# Appendix: Pinning voltage of an arbitrary donor profile

## Premises and conventions

A donor profile $N(x)\ge 0$ lies between two grounded p+ planes at $x=0$ and $x=d$. The layer is fully depleted, every donor carries the charge $+q$ with $q>0$, the permittivity $\varepsilon$ is uniform, and all quantities depend on $x$ alone. The planes are equipotentials, and the electrostatic potential $\psi$ is measured from them:

$$\psi''(x)=-\frac{q}{\varepsilon}N(x),\qquad \psi(0)=\psi(d)=0. \tag{A1}$$

The zero-field plane $x_m$ is where $\psi'=0$ and $\psi$ has its maximum. The pinning voltage is defined by $\psi(x_m)=V_{\rm pin}+V_{\rm bi}$, with a fixed built-in voltage $V_{\rm bi}$.

The setting is a thin arsenic implant, treated as a sheet of dose $D$ at depth $a$, so that $N(x)=D\,\delta(x-a)$ with $0<a<d$. The dose is 6 × 10¹¹ $\mathrm{cm^{-2}}$, the depth $a$ is 300 nm and the plane spacing $d$ is 1000 nm. The model layer has an assumed relative permittivity of 12 and an assumed built-in voltage of 0.8 V.

## An attempt that is wrong

**The following argument contains an error, and its result is false.**

> Step 1. Integrating (A1) from $x$ to the zero-field plane gives $\psi'(x)=(q/\varepsilon)\int_x^{x_m}N(s)\,ds$.
>
> Step 2. A second integration from the front plane gives $\psi(x_m)=(q/\varepsilon)\int_0^{x_m}xN(x)\,dx$.
>
> Step 3. The whole layer is depleted, so every donor contributes its moment, and the upper limit becomes $d$:
> $$V_{\rm pin}+V_{\rm bi}=\frac{q}{\varepsilon}\int_0^d xN(x)\,dx.$$
>
> Step 4. For the sheet, $V_{\rm pin}=qDa/\varepsilon-V_{\rm bi}$, which is 1.91 V.

## The symptom

Both planes are at the same potential. Replacing $x$ by $d-x$ therefore turns (A1) into the same problem with the profile reversed, and the maximum of $\psi$ keeps its value. A sheet at $a$ and a sheet at $d-a$ must have the same pinning voltage.

The result of step 4 violates this. For the sheet at $d-a$ it gives $qD(d-a)/\varepsilon-V_{\rm bi}$, or 5.53 V, in place of 1.91 V.

A second test exposes the same fault. As $a\to d$, the sheet merges with a grounded plane and its potential must go to zero, whereas the wrong drop tends to $qDd/\varepsilon$.

The mirror test has one blind spot. At $a=d/2$ the sheet is its own mirror image, and the two wrong values coincide.

## The faulty line

Steps 1 and 2 are correct. Step 3 is the faulty line: depletion of the whole layer does not move the zero-field plane to $d$. Donors beyond $x_m$ send their field to the back plane. By step 1, they affect the field between $0$ and $x_m$ only through the position of $x_m$, and their moment does not belong in the integral of step 2.

The altered limit amounts to a different boundary condition. If $\psi(0)=0$ and $\psi'(d)=0$, then two integrations give

$$\psi(d)=\frac{q}{\varepsilon}\int_0^d xN(x)\,dx. \tag{A2}$$

This is the expression of step 3. It describes a back plane that receives no field and rises to the potential (A2), which contradicts $\psi(d)=0$.

## The mended derivation

To the left of $x_m$, the first integral of (A1) is $\psi'(x)=(q/\varepsilon)\int_x^{x_m}N(s)\,ds$. Integrating from $0$ to $x_m$ and exchanging the order of integration counts each donor at $s$ over the interval $0<x<s$:

$$\psi(x_m)=\frac{q}{\varepsilon}\int_0^{x_m}sN(s)\,ds. \tag{A3}$$

To the right of $x_m$, $\psi'(x)=-(q/\varepsilon)\int_{x_m}^{x}N(s)\,ds$. Integrating from $x_m$ to $d$ counts each donor over the interval $s<x<d$:

$$\psi(x_m)=\frac{q}{\varepsilon}\int_{x_m}^{d}(d-s)N(s)\,ds. \tag{A4}$$

Both expressions give the same potential. The moment rule is therefore

$$V_{\rm pin}+V_{\rm bi}=\frac{q}{\varepsilon}\int_0^{x_m}xN\,dx,\qquad \int_0^{x_m}xN\,dx=\int_{x_m}^{d}(d-x)N\,dx. \tag{A5}$$

For a bounded profile that is not zero throughout, the second equation has a solution. The difference of its left and right sides, regarded as a function of $x_m$, has the derivative $d\,N(x_m)\ge 0$ and runs from a negative value at $0$ to a positive value at $d$. If it vanishes over a donor-free interval, both integrals are constant there, and the pinning voltage is still unique.

Adding $\int_{x_m}^{d}xN\,dx$ to both sides of the second equation gives an equivalent form:

$$d\int_{x_m}^{d}N\,dx=\int_0^d xN\,dx. \tag{A6}$$

The full moment thus fixes how much of the dose lies behind the zero-field plane.

## The arsenic sheet

With a delta dose, the zero-field plane falls inside the sheet, and the integral up to $x_m=a$ has no definite value until the sheet is resolved. Let the dose fill a box of width $w$ centred at $a$, with concentration $D/w$ and both edges inside the layer. The full moment is $Da$, so by (A6) the dose behind $x_m$ is $Da/d$. Hence

$$x_m=a+w\left(\frac12-\frac ad\right), \tag{A7}$$

and (A3) gives

$$V_{\rm pin}+V_{\rm bi}=\frac{qD}{\varepsilon}\,\frac{a(d-a)}{d}\left(1-\frac{w}{2d}\right). \tag{A8}$$

In the limit $w\to0$ this becomes

$$V_{\rm pin}=\frac{qD}{\varepsilon}\,\frac{a(d-a)}{d}-V_{\rm bi}. \tag{A9}$$

The sheet is divided: the part $D(d-a)/d$, here 4.20 × 10¹¹ $\mathrm{cm^{-2}}$, sends its field to the front plane, and the part $Da/d$, here 1.80 × 10¹¹ $\mathrm{cm^{-2}}$, sends its field to the back plane.

Direct solution of (A1) confirms the limit. The potential is linear on each side of the sheet, with slopes $\psi(a)/a$ and $-\psi(a)/(d-a)$. Their difference must equal $qD/\varepsilon$, which gives $\psi(a)=qDa(d-a)/(\varepsilon d)$.

The mended pinning voltage is 1.10 V. For a box of assumed width 20 nm, (A8) gives 1.08 V.

## The size of the error

The slip adds the moment of the donors behind the zero-field plane. For any profile, the excess is

$$\Delta V=\frac{q}{\varepsilon}\int_{x_m}^{d}xN\,dx, \tag{A10}$$

and for the sheet it is

$$\Delta V=\frac{qD}{\varepsilon}\,\frac{a^2}{d}. \tag{A11}$$

The built-in voltage cancels from this difference. The wrong potential drop exceeds the true one by the factor $d/(d-a)$, which equals 2 at the blind spot $a=d/2$.

How does the error grow as the sheet moves from the front plane to the back plane? The wrong and the mended potential drop $V_{\rm pin}+V_{\rm bi}$ are plotted against the sheet depth $a$, with the dose fixed at 6 × 10¹¹ $\mathrm{cm^{-2}}$, the plane spacing at 1000 nm and the relative permittivity at 12. The mended drop is symmetric about $a=d/2$ and falls towards zero at both planes, whereas the wrong one keeps rising in proportion to $a$, so the gap between them widens all the way to the back plane.

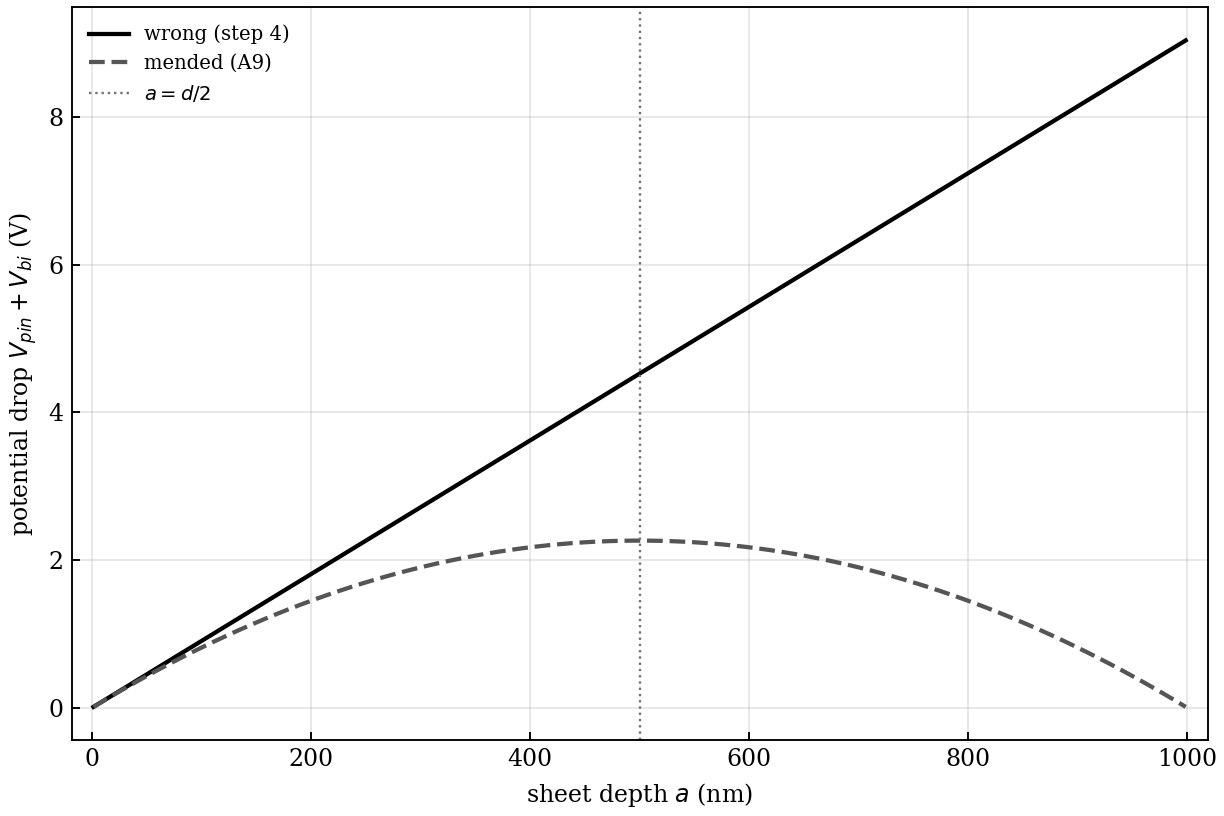

| Sheet depth | Wrong $V_{\rm pin}$ (V) | Mended $V_{\rm pin}$ (V) | Error $\Delta V$ (V) |
|---|---:|---:|---:|
| $a$ = 300 nm | 1.91 | 1.10 | 0.814 |
| $d-a$ = 700 nm | 5.53 | 1.10 | 4.43 |

In the stated setting, the slip overstates the pinning voltage by 0.814 V, or 74 percent of the mended value.

The error also carries over to the choice of dose. If the wrong formula is used to reach the mended pinning voltage of 1.10 V, it prescribes the dose $D(d-a)/d$, or 4.20 × 10¹¹ $\mathrm{cm^{-2}}$. By (A9), a sheet of that dose at the same depth has a pinning voltage of 0.530 V.